## Appendix: Second-order anisotropy of an alkali-metal Fermi surface

For a weak lattice potential, the Fermi radius of a body-centred cubic (bcc) monovalent metal departs from the free-electron value $k_F$ by

$$\frac{\delta k(\mathbf n)}{k_F}=-\frac{S(\mathbf n)-\langle S\rangle}{2E_{F0}},\qquad S(\mathbf n)=\sum_{\mathbf G\neq 0}\frac{|V_{\mathbf G}|^2}{\varepsilon(\mathbf k)-\varepsilon(\mathbf k-\mathbf G)}\bigg|_{\mathbf k=k_F\mathbf n}.$$

Here $\mathbf n$ is a unit vector, $\langle\cdot\rangle$ is the average over all directions, $\varepsilon(\mathbf k)=\hbar^2k^2/2m$ and $E_{F0}=\varepsilon(k_F)$. The derivation follows, with the contribution of the twelve $\{110\}$ vectors in closed form.

### A.1 Premises and conventions

1. The electrons are independent, spin-degenerate and at zero temperature. They have the free-electron mass $m$ and move in a static local potential.
2. The lattice is bcc with cubic lattice constant $a$, one atom per primitive cell and one conduction electron per atom. These premises define the model of Na used here.
3. The potential is $V(\mathbf r)=\sum_{\mathbf G}V_{\mathbf G}e^{i\mathbf G\cdot\mathbf r}$ with finitely many nonzero coefficients. It is real, so $V_{-\mathbf G}=V_{\mathbf G}^*$. The zero of energy is chosen so that $V_0=0$.
4. All $V_{\mathbf G}$ are proportional to one small parameter $\lambda$, and the Fermi radius is sought through order $\lambda^2$.

### A.2 The free-electron sphere lies inside the first zone

The cubic cell holds two atoms, so the electron density is $2/a^3$. Filling a sphere with two spin states per wavevector gives

$$k_F^3=3\pi^2\,\frac{2}{a^3},\qquad k_F=\frac{(6\pi^2)^{1/3}}{a}.$$

The reciprocal vectors are $(2\pi/a)(h,k,l)$ with $h+k+l$ even. The shortest nonzero ones are the twelve $\{110\}$ vectors, of length $G_1=2\sqrt2\,\pi/a$. Define

$$t=\left(\frac{2k_F}{G_1}\right)^2=\frac{(6\pi^2)^{2/3}}{2\pi^2}.$$

The lattice constant cancels, and $t=$ 0.7697. Since $t<1$, we have $k_F<G_1/2$. For every $\mathbf G\neq0$ and $|\mathbf k|=k_F$,

$$\varepsilon(\mathbf k)-\varepsilon(\mathbf k-\mathbf G)=\frac{\hbar^2}{2m}\left(2\mathbf k\cdot\mathbf G-G^2\right)\le\frac{\hbar^2}{2m}\,G\,(2k_F-G)<0 .$$

No denominator in $S$ vanishes, and each term with $V_{\mathbf G}\ne0$ is negative.

The occupied region also stays inside the zone when $\lambda$ is small. Let $W=\sum_{\mathbf G}|V_{\mathbf G}|$. Since $|V(\mathbf r)|\le W$, the min–max theorem shifts each band energy at fixed $\mathbf k$ by at most $W$. The Fermi energy, fixed by counting states, therefore also shifts by at most $W$. Choose $k_1$ with $k_F<k_1<G_1/2$. Free-electron states outside the ball $|\mathbf k|<k_1$, including those folded back into higher bands, have energy at least $\varepsilon(k_1)$. If $2W<\varepsilon(k_1)-E_{F0}$, the occupied states thus belong to the lowest band and lie in this ball.

Within the ball the lowest free-electron level is separated from the others by a gap with a positive lower bound. Its energy is then analytic in $\mathbf k$ and $\lambda$ for small $\lambda$. Near $k_F$ its radial derivative remains positive, while states well inside the sphere remain occupied. Each direction therefore has one Fermi radius.

### A.3 Band energy to second order

Insert $\psi=\sum_{\mathbf G}c_{\mathbf k-\mathbf G}e^{i(\mathbf k-\mathbf G)\cdot\mathbf r}$ into the Schrödinger equation. Equating the coefficients of each plane wave gives

$$[\varepsilon(\mathbf k-\mathbf G)-E]\,c_{\mathbf k-\mathbf G}+\sum_{\mathbf G'}V_{\mathbf G'-\mathbf G}\,c_{\mathbf k-\mathbf G'}=0 .$$

For the state that becomes the plane wave $\mathbf k$ as $\lambda\to0$, the coefficients with $\mathbf G\neq0$ are of order $\lambda$. At that order $E$ may be replaced by $\varepsilon(\mathbf k)$, and only $c_{\mathbf k}$ contributes to the sum:

$$c_{\mathbf k-\mathbf G}=\frac{V_{-\mathbf G}}{\varepsilon(\mathbf k)-\varepsilon(\mathbf k-\mathbf G)}\,c_{\mathbf k}+O(\lambda^2).$$

The equation for $\mathbf G=0$ is $E-\varepsilon(\mathbf k)=\sum_{\mathbf G\ne0}V_{\mathbf G}c_{\mathbf k-\mathbf G}/c_{\mathbf k}$. Substitution and $V_{\mathbf G}V_{-\mathbf G}=|V_{\mathbf G}|^2$ yield

$$E(\mathbf k)=\varepsilon(\mathbf k)+\sum_{\mathbf G\neq0}\frac{|V_{\mathbf G}|^2}{\varepsilon(\mathbf k)-\varepsilon(\mathbf k-\mathbf G)}+O(\lambda^3).$$

### A.4 Fermi radius at fixed electron number

Write the Fermi radius as $k(\mathbf n)=k_F[1+\delta(\mathbf n)]$, so that $\delta=\delta k/k_F$. The band energy has no term of order $\lambda$, so $\delta=O(\lambda^2)$ and $E_F-E_{F0}=O(\lambda^2)$. The kinetic energy on the surface is

$$\varepsilon(k(\mathbf n))=E_{F0}(1+\delta)^2=E_{F0}(1+2\delta)+O(\lambda^4).$$

The second-order sum may be evaluated at $k_F\mathbf n$, because moving its argument by $k_F\delta$ changes it by $O(\lambda^4)$. The condition $E=E_F$ becomes

$$2E_{F0}\,\delta(\mathbf n)+S(\mathbf n)=E_F-E_{F0}+O(\lambda^3).$$

The electron number fixes the enclosed volume in $\mathbf k$-space:

$$\int d\Omega\int_0^{k(\mathbf n)}k^2\,dk=\frac{4\pi k_F^3}{3}\left\langle(1+\delta)^3\right\rangle=\frac{4\pi k_F^3}{3}.$$

Hence $\langle\delta\rangle=O(\lambda^4)$. Averaging the energy condition gives $E_F-E_{F0}=\langle S\rangle+O(\lambda^3)$. Substituting this back,

$$\boxed{\;\delta(\mathbf n)=-\frac{S(\mathbf n)-\langle S\rangle}{2E_{F0}}+O(\lambda^3)\;}$$

The radius is larger than $k_F$ where $S$ lies below its average.

### A.5 The $\{110\}$ shell

Now let only the twelve $\{110\}$ coefficients be nonzero, with common magnitude $V_{110}$. Group them into six pairs $\pm\mathbf G_i$, and let $v_i=(\mathbf n\cdot\mathbf G_i/G_1)^2$. For one pair,

$$\frac{1}{2\mathbf k\cdot\mathbf G_i-G_1^2}+\frac{1}{-2\mathbf k\cdot\mathbf G_i-G_1^2}=-\frac{2}{G_1^2}\,\frac{1}{1-t\,v_i}.$$

Since $\hbar^2G_1^2/2m=4E_{F0}/t$, the sum is

$$S(\mathbf n)=-\frac{t}{2}\,\frac{V_{110}^2}{E_{F0}}\,\Phi(\mathbf n),\qquad \Phi(\mathbf n)=\sum_{i=1}^{6}\frac{1}{1-t\,v_i}.$$

For any fixed axis, the cosine $u$ between $\mathbf n$ and that axis is uniformly distributed on $[-1,1]$. Each pair therefore has the same average, and

$$\langle\Phi\rangle=6\cdot\frac12\int_{-1}^{1}\frac{du}{1-t u^2}=\frac{6\,\mathrm{artanh}\sqrt t}{\sqrt t}.$$

The anisotropy is

$$\delta(\mathbf n)=A(\mathbf n)\left(\frac{V_{110}}{E_{F0}}\right)^2,\qquad A(\mathbf n)=\frac t4\left[\Phi(\mathbf n)-\frac{6\,\mathrm{artanh}\sqrt t}{\sqrt t}\right].$$

The coefficient $A$ depends on direction and on the fixed number $t$. Along the symmetry axes the scalar products give:

| Direction | Values of $v_i$ | $\Phi$ | $A$ |
|---|---|---|---|
| $\langle110\rangle$ | $1$; $\tfrac14$ four times; $0$ | $\dfrac1{1-t}+\dfrac4{1-t/4}+1$ | 0.186 |
| $\langle111\rangle$ | $\tfrac23$ three times; $0$ three times | $\dfrac3{1-2t/3}+3$ | −0.0321 |
| $\langle100\rangle$ | $\tfrac12$ four times; $0$ twice | $\dfrac4{1-t/2}+2$ | −0.159 |

### A.6 The bulges are along $\langle110\rangle$

To compare all directions, write $q=n_x^2n_y^2+n_y^2n_z^2+n_z^2n_x^2$ and $r=n_x^2n_y^2n_z^2$. Expanding $v_i=(n_x\pm n_y)^2/2$ and its cyclic partners, with $|\mathbf n|=1$, gives

$$\sum_i v_i=2,\qquad \sum_i v_i^2=1+q,\qquad \sum_i v_i^3=\frac{2+9q-39r}{4}.$$

**Maximum.** Define

$$D=\frac{t^2}{(1-t/4)^2},\qquad C=\frac{t}{1-t}\,D,$$

$$p(v)=1+\frac{tv}{1-t/4}+D\,v\left(v-\tfrac14\right)+C\,v\left(v-\tfrac14\right)^2 .$$

Direct subtraction gives

$$\frac1{1-tv}-p(v)=\frac{t^4\,v\,(v-\frac14)^2(v-1)}{(1-t/4)^2(1-t)(1-tv)}\le0\qquad(0\le v\le1).$$

Thus $\Phi\le\sum_ip(v_i)$, with equality along $\langle110\rangle$, where each $v_i$ is $0$, $\tfrac14$ or $1$. The power sums turn the bound into

$$\sum_ip(v_i)=P_0+\left(D+\tfrac74C\right)q-\tfrac{39}{4}C\,r,$$

where $P_0$ is independent of direction.

- For $q\le\frac14$, the inequality $r\ge0$ shows that the bound is at most its value at $q=\frac14$, $r=0$.
- For $q>\frac14$, Schur's inequality for the nonnegative numbers $n_x^2,n_y^2,n_z^2$, whose sum is 1, gives $r\ge(4q-1)/9$. The bound is then at most a linear function of $q$ with slope $D-\frac{31}{12}C$. This slope is negative because $12(1-t)<31t$ for the present $t$. The linear function starts from the same value at $q=\frac14$ and decreases.

The greatest value therefore requires $q=\frac14$ and $r=0$. One component of $\mathbf n$ then vanishes and the other two have equal squares, which is a $\langle110\rangle$ direction. The Fermi radius has its greatest value along these twelve directions.

**Minimum.** Similarly,

$$\frac1{1-tv}-\left[1+\frac{tv}{1-t/2}+\frac{t^2v(v-\frac12)}{(1-t/2)^2}\right]=\frac{t^3v(v-\frac12)^2}{(1-t/2)^2(1-tv)}\ge0 .$$

Summing over the six pairs gives

$$\Phi\ge6+\frac{2t}{1-t/2}+\frac{t^2q}{(1-t/2)^2}.$$

The right side is smallest at $q=0$, which means $\mathbf n$ along $\langle100\rangle$. Equality holds there, so the Fermi radius is smallest along $\langle100\rangle$.

The $(010)$ and $(1\bar10)$ planes, which both contain $[001]$, are compared in the plot of $A$ against the angle between $\mathbf n$ and $[001]$, at the fixed value $t=$ 0.7697. From the minimum at $[001]$, the two curves reach the same greatest value, at $[101]$ in the first plane and at $[110]$ in the second. In the $(1\bar10)$ plane there is also a shallow local minimum at $[111]$, well above the value at $[001]$.

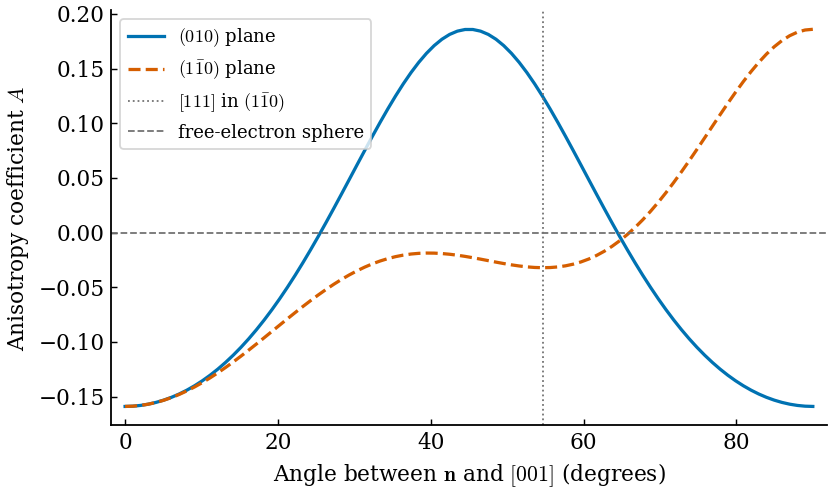

### A.7 Numerical illustration for the Na model

Take an assumed lattice constant $a=$ 0.42 nm and an assumed coefficient $V_{110}=$ 0.2 eV. The free-electron quantities are

- $k_F=(6\pi^2)^{1/3}/a=$ 9.28 nm⁻¹,
- $E_{F0}=\hbar^2k_F^2/2m=$ 3.28 eV,
- $V_{110}/E_{F0}=$ 0.0609.

At $\mathbf k=k_F\mathbf n$ along $[110]$, the largest first-order admixture $|c_{\mathbf k-\mathbf G}/c_{\mathbf k}|$ is 0.0956. The second-order term of the Fermi radius gives

- $\delta k/k_F=$ 0.0691 % along $\langle110\rangle$,
- $\delta k/k_F=$ −0.0119 % along $\langle111\rangle$,
- $\delta k/k_F=$ −0.0590 % along $\langle100\rangle$.

The difference between the greatest and smallest radii is 0.0119 nm⁻¹. In this model the Fermi surface bulges along $\langle110\rangle$ and is depressed along $\langle111\rangle$ and $\langle100\rangle$. At fixed $a$, doubling $V_{110}$ multiplies each of these second-order departures by four.